# Depth-averaged core-level shift in a depletion layer

**Student:** The bands of an n-type semiconductor bend up by $V_s$ at the surface. Photoemission is surface sensitive, so the core line shifts by $V_s$. What is left to derive?

**Lecturer:** The average over depth. Let $z\ge 0$ run inward from a planar surface. $V(z)$ is the electron's potential energy relative to the neutral bulk, so $V_s=V(0)>0$ is an energy and means upward bending. My premises are these:

1. For $0<z<w$ the charge density is $+eN$, from uniform ionised donors with no free carriers. For $z>w$ the solid is neutral and free of field. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform.
2. Emitters are spread uniformly through a half-space and excited equally. Electrons travel straight, at an angle $\theta$ to the surface normal inside the solid, with $0\le\theta<\pi/2$. The unscattered signal decays as $\exp(-\text{path}/\lambda)$, with one $\lambda$ for the whole line.
3. Each core level follows $V(z)$ rigidly. Its intrinsic line shape is the same at every depth and has finite variance.
4. The Fermi level is flat and shared with the spectrometer. Binding energies are counted from it.

## The potential

**Student:** Then justify the parabola first.

**Lecturer:** Poisson's equation for the electrostatic potential $\phi$ is $\phi''=-eN/\varepsilon$. Since $V=-e\phi$ up to a constant,

$$V''(z)=\frac{e^2N}{\varepsilon},\qquad V(w)=0,\quad V'(w)=0 .$$

The two conditions at $w$ express continuity with the field-free bulk. Integrating twice from $w$ gives

$$V(z)=\frac{e^2N}{2\varepsilon}(w-z)^2 .$$

Setting $z=0$ fixes the width, and dividing by $V_s$ gives the profile:

$$w=\sqrt{\frac{2\varepsilon V_s}{e^2N}},\qquad V(z)=V_s\left(1-\frac zw\right)^2\ (0\le z\le w),\qquad V=0\ (z>w).$$

## From potential to spectrum

**Student:** I object to the next step already. An electron released at depth $z$ must still cross the field on its way out. Doesn't that undo the shift?

**Lecturer:** No. The field is static, so an unscattered electron conserves its total energy, kinetic plus potential. That total is the photon energy plus the energy of the level it left, and the level lies higher by $V(z)$. The crossing exchanges kinetic for potential energy without changing the sum. The detected kinetic energy therefore rises by $V(z)$, and the binding energy falls by the same amount:

$$E_B(z)=E_B^{\text{bulk}}-V(z).$$

**Student:** And the weight of each depth?

**Lecturer:** The path from depth $z$ has length $z/\cos\theta$. With $L=\lambda\cos\theta$, the normalised weight is

$$P(z)=\frac1L e^{-z/L},\qquad \int_0^\infty P\,dz=1 .$$

Let $g(x)$ be the intrinsic line, normalised and with zero mean. The spectrum is

$$I(E)=\int_0^\infty P(z)\,g\!\left(E-E_B^{\text{bulk}}+V(z)\right)dz .$$

At fixed $z$ the mean of $E$ is $E_B^{\text{bulk}}-V(z)$. Averaging over $z$ puts the centroid at $E_B^{\text{bulk}}-\langle V\rangle$, where $\langle V\rangle=\int_0^\infty P\,V\,dz$.

**Student:** Shouldn't you normalise to the signal from the depletion layer alone? The bulk has no shift.

**Lecturer:** The bulk has no shift, but its electrons are in the line. They add zero to the numerator and must stay in the denominator.

## The integral

**Lecturer:** Put $u=z/w$ and $a=L/w$, and define

$$m_n=\int_0^1(1-u)^n\,\frac{e^{-u/a}}{a}\,du .$$

Then $\langle V\rangle=V_s m_2$. For $n\ge1$, integrate by parts, using $e^{-u/a}/a=-\frac{d}{du}e^{-u/a}$:

$$m_n=\Big[-(1-u)^ne^{-u/a}\Big]_0^1-n\int_0^1(1-u)^{n-1}e^{-u/a}du=1-n\,a\,m_{n-1}.$$

The starting value is $m_0=1-e^{-1/a}$. Hence $m_1=1-a\,(1-e^{-1/a})$, and $m_2=1-2a\,m_1$ gives

$$\boxed{\langle V\rangle=V_s\left[1-2a+2a^2\left(1-e^{-1/a}\right)\right]}$$

The centroid moves by $-\langle V\rangle$ in binding energy and by $+\langle V\rangle$ in kinetic energy.

**Student:** I would have evaluated $V$ at the mean depth $L$. That gives $V_s(1-a)^2=V_s(1-2a+a^2)$. Your quadratic term is twice mine.

**Lecturer:** You replaced $\langle u^2\rangle$ by $\langle u\rangle^2$. For the exponential weight $\langle u\rangle=a$ but $\langle u^2\rangle=2a^2$. Averaging the parabola over all depths gives $1-2a+2a^2$.

**Student:** Then where does the exponential come from?

**Lecturer:** Beyond $w$ the parabola would rise again, while the true potential stays at zero. The false contribution is

$$\int_1^\infty(u-1)^2\frac{e^{-u/a}}{a}\,du=2a^2e^{-1/a},$$

and subtracting it restores the boxed result.

How far can either shortcut stand in for the boxed result? Plotted against $a=L/w$ are the full $\langle V\rangle/V_s$, the parabola averaged over all depths, and your value at the mean depth. Yours lies below the full average throughout, while the unrestricted parabola follows it at small $a$ and then turns upward as the true average keeps falling.

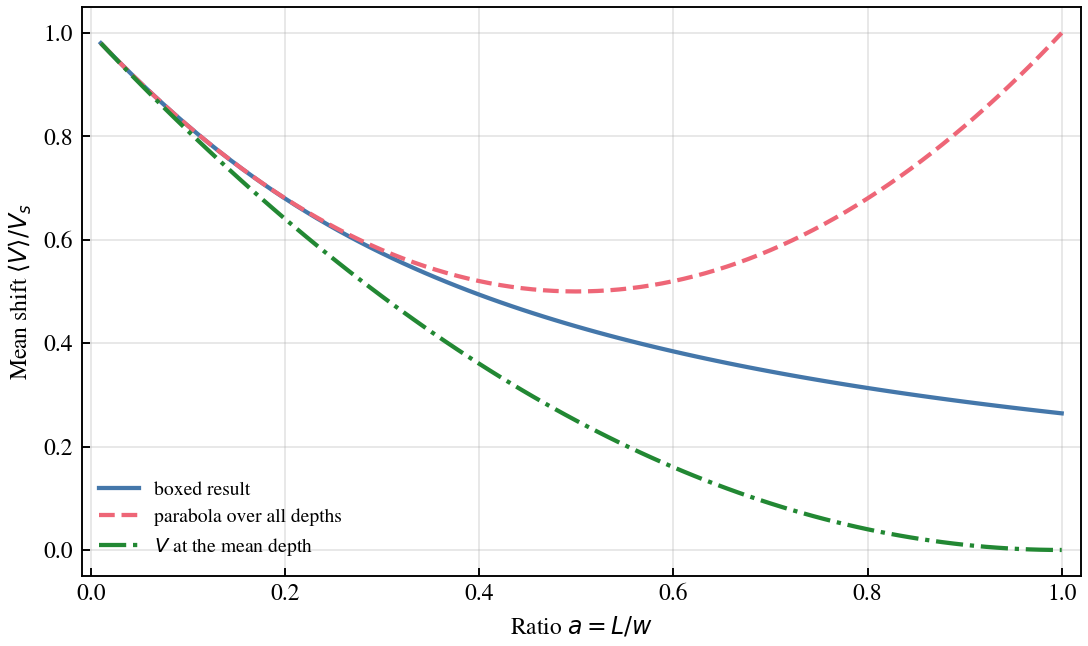

**Student:** Does it survive the opposite limit, where I see mostly bulk?

**Lecturer:** Expand for large $a$: $1-e^{-1/a}=\frac1a-\frac1{2a^2}+\frac1{6a^3}-\dots$ The bracket becomes $1-2a+2a-1+\frac1{3a}+\dots$, so $\langle V\rangle\to V_s/(3a)$. That is the area $V_sw/3$ under the potential times the constant weight $1/L$. For $a\to0$ the bracket tends to 1, which is your opening claim.

## The width

**Student:** Different depths have different shifts, so the line also broadens. By how much?

**Lecturer:** Let $s_V$ be the standard deviation of $V$ under the weight $P$. An electron's deviation from the centroid is $x+\langle V\rangle-V(z)$, with $x$ distributed as $g$ at every depth. The cross term averages to zero because $g$ has zero mean. The variances therefore add:

$$\sigma_{\text{tot}}^2=\sigma_g^2+s_V^2,\qquad s_V^2=V_s^2\,(m_4-m_2^2).$$

The recursion gives $m_4=1-4a\,m_3=1-4a+12a^2m_2$. For small $a$, $e^{-1/a}$ vanishes faster than any power of $a$, so it drops out of the power expansion:

$$m_4\simeq1-4a+12a^2-24a^3+24a^4,$$
$$m_2^2\simeq1-4a+8a^2-8a^3+4a^4 .$$

Subtract and take the root:

$$s_V\simeq V_s\sqrt{4a^2-16a^3+20a^4}=2aV_s\left(1-2a+\dots\right).$$

To leading order the spread is $2aV_s$.

**Student:** So I add $2aV_s$ to the width of my line.

**Lecturer:** No, you add squares. The growth $\sqrt{\sigma_g^2+s_V^2}-\sigma_g$ is smaller than $s_V$ whenever $\sigma_g$ and $s_V$ are positive.

## Numbers for n-GaAs

**Student:** Show me that this matters for n-GaAs under Al Kα radiation.

**Lecturer:** Take $N=$ 10¹⁸ cm$^{-3}$ and normal emission, so $L=\lambda$. The compiled static dielectric constant is 12.87 at 300 K (Rakita 2019). I assume a band bending $V_s=$ 0.7 eV, an attenuation length $\lambda=$ 2.5 nm for the chosen core line, and an intrinsic standard deviation $\sigma_g=$ 0.3 eV. The results belong to this model.

| Quantity | Value |
|---|---|
| Depletion width $w$ | 31.6 nm |
| Ratio $a=L/w$ | 0.0792 |
| Centroid shift in binding energy, $-\langle V\rangle$ | −0.598 eV |
| Spread $s_V$, from $m_4-m_2^2$ | 0.0938 eV |
| Leading estimate $2aV_s$ | 0.111 eV |
| Estimate $2aV_s(1-2a)$ | 0.0933 eV |
| Total standard deviation $\sigma_{\text{tot}}$ | 0.314 eV |

**Student:** So if I read the band bending straight off the centroid, I am wrong by $V_s-\langle V\rangle$.

**Lecturer:** Yes, you come out 0.102 eV too low. The spread $s_V$ raises the standard deviation of the line by 0.0143 eV.